# Skin depth of a hydrogen cleaning plasma at arbitrary collisionality

## Problem

An inductive coil drives a hydrogen plasma used for surface cleaning, at a pressure $p=$ 10 Pa and a frequency $f=$ 2 MHz. I want to know how far the induced field reaches into the plasma, without deciding beforehand whether the electrons are collisional.

**Data of the exercise**

- Amplitude of the tangential electric field at the plasma surface: $E_0=$ 50 V/m.
- Depth at which I want the field: $d=$ 10 cm.
- Target skin depth for the last part: $\delta_t=$ 5 cm.

**Assumed parameters of the model**

- Gas temperature $T_g=$ 400 K.
- Electron density $n_e=$ 10¹⁷ m$^{-3}$, uniform.
- Rate coefficient for electron momentum transfer to the neutral gas $K_m=$ 10⁻¹³ m$^3$/s, the same at every frequency considered.
- Electron temperature $k_BT_e=$ 2 eV, used to check the cold-plasma premise.

All numerical results below rest on these assumed values and belong to the model.

**Questions**

(a) Derive the amplitude skin depth $\delta$ for any ratio $\nu/\omega$, where $\nu$ is the collision frequency and $\omega=2\pi f$, and find its two limits.

(b) Evaluate $\delta$, and compare it with both limiting formulas.

(c) Find the field amplitude and phase lag at depth $d$, and the power absorbed per unit area.

(d) Check the premises with the numbers obtained.

(e) Keep the gas as it is and raise the frequency to 20 MHz and 200 MHz at the same $n_e$. What happens to $\delta$?

(f) Which electron density gives the skin depth $\delta_t$ at the original pressure and frequency?

## Solution

### Premises and conventions

The plasma fills the half-space $x\ge 0$. The field is $E_y(x,t)=\mathrm{Re}[E(x)e^{i\omega t}]$, with no static magnetic field. Ions are immobile. Electrons respond linearly and locally to the electric field, with a constant collision frequency $\nu$. I write $m$ for the electron mass and $e>0$ for the elementary charge. The skin depth $\delta$ is the distance over which the field *amplitude* falls by a factor $1/e$, with $e$ here the base of natural logarithms.

### (a) The formula

**Electron response.** The momentum equation for the complex velocity amplitude $v$ is

$$ i\omega m v=-eE-m\nu v . $$

The current density $J=-en_ev$ is therefore $J=\sigma E$ with

$$ \sigma=\frac{n_ee^2}{m(\nu+i\omega)}=\frac{\varepsilon_0\omega_p^2}{\nu+i\omega},\qquad \omega_p^2=\frac{n_ee^2}{\varepsilon_0m}. $$

**Wave equation.** For $E_y(x)$ and $B_z(x)$ the two Maxwell curl equations read

$$ \frac{dE}{dx}=-i\omega B,\qquad -\frac{dB}{dx}=\mu_0\sigma E+\frac{i\omega}{c^2}E . $$

I eliminate $B$ and use $\mu_0\varepsilon_0=1/c^2$:

$$ \frac{d^2E}{dx^2}=\left[\frac{\omega_p^2}{c^2}\,\frac{1}{1-i\nu/\omega}-\frac{\omega^2}{c^2}\right]E . $$

The last term comes from the displacement current. Its magnitude relative to the first term is

$$ \eta=\frac{\omega\sqrt{\omega^2+\nu^2}}{\omega_p^2}, $$

which is small when $\omega_p\gg\omega,\nu$. I drop it now and return to its effect in (d).

**Complex decay constant.** The solution that vanishes deep in the plasma is $E=E_0e^{-\gamma x}$, where

$$ \gamma=\frac{\omega_p}{c}\,(1-ir)^{-1/2},\qquad r=\frac{\nu}{\omega},\qquad \mathrm{Re}\,\gamma>0 . $$

In polar form $1-ir=\sqrt{1+r^2}\,e^{-i\theta}$ with $\theta=\arctan r$. Hence

$$ \gamma=\frac{\omega_p}{c}(1+r^2)^{-1/4}e^{i\theta/2}. $$

The amplitude decays as $e^{-x\,\mathrm{Re}\,\gamma}$, so $\delta=1/\mathrm{Re}\,\gamma$:

$$ \boxed{\;\delta=\frac{c}{\omega_p}\,\frac{(1+\nu^2/\omega^2)^{1/4}}{\cos\!\left[\tfrac12\arctan(\nu/\omega)\right]}\;} $$

**A form without angles.** Let $s=\sqrt{1+r^2}$. Then $\cos\theta=1/s$ and $\cos^2(\theta/2)=(1+1/s)/2$, which gives

$$ \delta=\frac{c}{\omega_p}\,s\sqrt{\frac{2}{1+s}} . $$

Since $s^2/(1+s)$ has the positive derivative $(s^2+2s)/(1+s)^2$, $\delta$ grows with $\nu/\omega$ at fixed density.

**Limits.** For $\nu\ll\omega$, $s\to1$ and

$$ \delta\to\delta_p=\frac{c}{\omega_p}. $$

For $\nu\gg\omega$, with $\omega_p\gg\nu$ retained, $s\to r$ and

$$ \delta\to\delta_c=\frac{c}{\omega_p}\sqrt{\frac{2\nu}{\omega}}=\sqrt{\frac{2}{\omega\mu_0\sigma_{dc}}},\qquad \sigma_{dc}=\frac{\varepsilon_0\omega_p^2}{\nu}. $$

To see how the second limit is approached, I set $y=\omega/\nu$ and divide:

$$ \frac{\delta}{\delta_c}=\sqrt{\frac{1+y^2}{y+\sqrt{1+y^2}}}=1-\frac{y}{2}+O(y^2). $$

The first correction is linear in $\omega/\nu$ and lowers $\delta$ below $\delta_c$.

### (b) Numbers at the operating point

The ideal gas law gives the neutral density, and the assumed rate coefficient gives the collision frequency:

- $n_g=p/(k_BT_g)=$ 1.81 × 10²¹ m$^{-3}$
- $\nu=n_gK_m=$ 1.81 × 10⁸ s$^{-1}$
- $\omega=2\pi f=$ 1.26 × 10⁷ s$^{-1}$
- $r=\nu/\omega=$ 14.4

The density gives

- $\omega_p=\sqrt{n_ee^2/(\varepsilon_0m)}=$ 1.78 × 10¹⁰ s$^{-1}$
- $\delta_p=c/\omega_p=$ 1.68 cm

The two dimensionless factors are $(1+r^2)^{1/4}=$ 3.80 and $\cos(\theta/2)=$ 0.731. Therefore

**$\delta=$ 8.73 cm.**

For the collisional formula I need $\sigma_{dc}=$ 15.6 $\Omega^{-1}$m$^{-1}$, which gives $\delta_c=$ 9.02 cm. The ratio is $\delta/\delta_c=$ 0.968; the first-order expression $1-\omega/(2\nu)$ gives 0.965. The collisionless length, in contrast, is smaller than $\delta$ by a factor 5.20. At this operating point the collisional formula is the closer of the two.

### (c) Field and power inside the plasma

**Amplitude and phase.** I split $\gamma=1/\delta+i\beta$. From the polar form,

$$ \beta=\frac{\tan(\theta/2)}{\delta}=\frac{s-1}{r\,\delta}. $$

The value is $\beta=$ 10.7 m$^{-1}$. At depth $d$:

- Amplitude: $E_0e^{-d/\delta}=$ 15.9 V/m.
- Phase lag behind the surface field: $\beta d=$ 1.07 rad.

The lag is positive because the phase is $\omega t-\beta x$.

**Absorbed power.** The time-averaged power density is $\tfrac12\mathrm{Re}(\sigma)|E|^2$, with

$$ \mathrm{Re}\,\sigma=\frac{n_ee^2\nu}{m(\nu^2+\omega^2)} . $$

Since $|E|^2=E_0^2e^{-2x/\delta}$, integration over all depths gives

$$ P_A=\frac12\mathrm{Re}(\sigma)E_0^2\int_0^\infty e^{-2x/\delta}dx=\frac{\mathrm{Re}(\sigma)E_0^2\delta}{4}. $$

With $\mathrm{Re}\,\sigma=$ 15.5 $\Omega^{-1}$m$^{-1}$ this is $P_A=$ 846 W/m$^2$. The fraction absorbed between the surface and $d$ is $1-e^{-2d/\delta}=$ 0.899.

**Energy balance.** The same power must enter through the surface. From the first curl equation, $B=\gamma E/(i\omega)$, so the time-averaged Poynting flux at $x=0$ is

$$ S=\frac{1}{2\mu_0}\mathrm{Re}(EB^*)=\frac{\beta E_0^2}{2\omega\mu_0}. $$

This evaluates to 846 W/m$^2$, in agreement with $P_A$. The agreement also follows algebraically: the imaginary part of $\gamma^2=i\omega\mu_0\sigma$ is $2\beta/\delta=\omega\mu_0\mathrm{Re}\,\sigma$.

### (d) Do the premises hold?

**Displacement current.** Here $\eta=$ 7.2 × 10⁻⁶. Keeping the dropped term changes $\gamma$ to $\gamma\sqrt{1-q}$, where $q$ is complex and $|q|=\eta<1$. Because

$$ |1-\sqrt{1-q}|=\frac{|q|}{|1+\sqrt{1-q}|}\le\eta $$

and $|\gamma|/\mathrm{Re}\,\gamma=1/\cos(\theta/2)\le\sqrt2$, the relative change of $1/\delta$ is at most $\sqrt2\,\eta$. It doesn't affect the digits quoted here.

**Magnetic force.** The surface magnetic amplitude is $B_0=|\gamma|E_0/\omega=$ 6.23 × 10⁻⁵ T. With $|v|=eE/(m\sqrt{\nu^2+\omega^2})$, the ratio of magnetic to electric force amplitudes at the surface is

$$ \frac{|v|B_0}{E_0}=\frac{eB_0}{m\sqrt{\nu^2+\omega^2}} . $$

I get 0.060. The amplitude of $B$ decreases with depth, so this ratio is largest at the surface. It stays below one tenth, which I accept for the linear response.

**Thermal motion.** The local response requires that an electron moves a short distance compared with $\delta$ during the response time $1/\sqrt{\nu^2+\omega^2}$. Using the mean Maxwellian speed, I define

$$ \ell=\frac{1}{\sqrt{\nu^2+\omega^2}}\sqrt{\frac{8k_BT_e}{\pi m}} . $$

This gives $\ell=$ 0.521 cm and $\ell/\delta=$ 0.060. I take $\ell/\delta$ below one fifth as the criterion for this exercise.

### (e) Same gas, higher frequency

The collision frequency and $\delta_p$ stay fixed, while $r=\nu/\omega$ falls.

| $f$ (MHz) | $\nu/\omega$ | $\delta$ (cm) | $\delta/\delta_p$ | $\delta/\delta_c$ | $\ell/\delta$ |
|---|---|---|---|---|---|
| 2 | 14.4 | 8.73 | 5.20 | 0.968 | 0.0597 |
| 20 | 1.44 | 2.51 | 1.49 | 0.880 | 0.171 |
| 200 | 0.144 | 1.69 | 1.01 | 1.88 | 0.0440 |

The skin depth shrinks towards $\delta_p$. In the middle row both limiting formulas miss by more than a tenth: $\delta_p$ is too short and $\delta_c$ too long. In the last row $\delta_c$ is too short, so its error has changed sign. The thermal criterion holds in all three rows. At the highest frequency $\eta=$ 0.0050, so the bound from (d) still keeps the displacement-current correction below one percent.

Frequency is varied from 2 to 200 MHz in the plot of $\delta$ and its two limiting formulas, with $p=$ 10 Pa, $T_g=$ 400 K, $K_m=$ 10⁻¹³ m$^3$/s and $n_e=$ 10¹⁷ m$^{-3}$ held fixed. The full result starts close to $\delta_c$ and levels off towards $\delta_p$, while $\delta_c$ keeps falling and crosses it to the right of the line $\omega=\nu$.

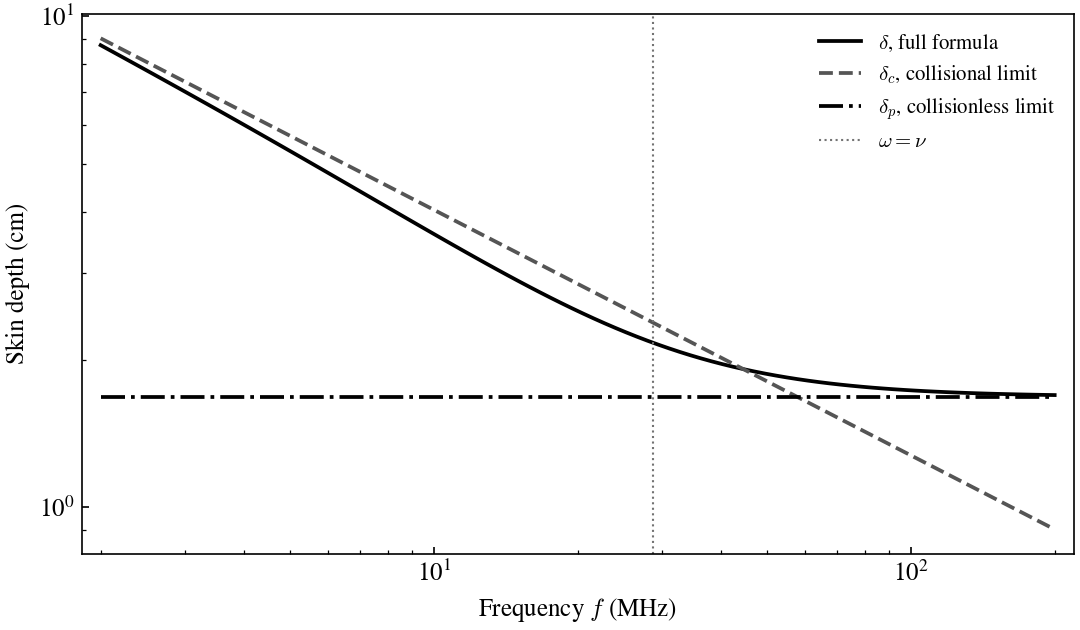

### (f) Density for a chosen skin depth

At fixed $\nu$ and $\omega$, $s$ doesn't depend on $n_e$. I square the angle-free formula and insert $\omega_p^2$:

$$ n_e=\frac{\varepsilon_0mc^2}{e^2\delta_t^2}\,\frac{2s^2}{1+s}. $$

For $\delta_t=$ 5 cm the required density is

**$n_e=$ 3.05 × 10¹⁷ m$^{-3}$,**

which is 3.05 times the original density. The scaling is $\delta\propto n_e^{-1/2}$ at every fixed collisionality, so halving the skin depth takes four times the density whether $\nu/\omega$ is small or large.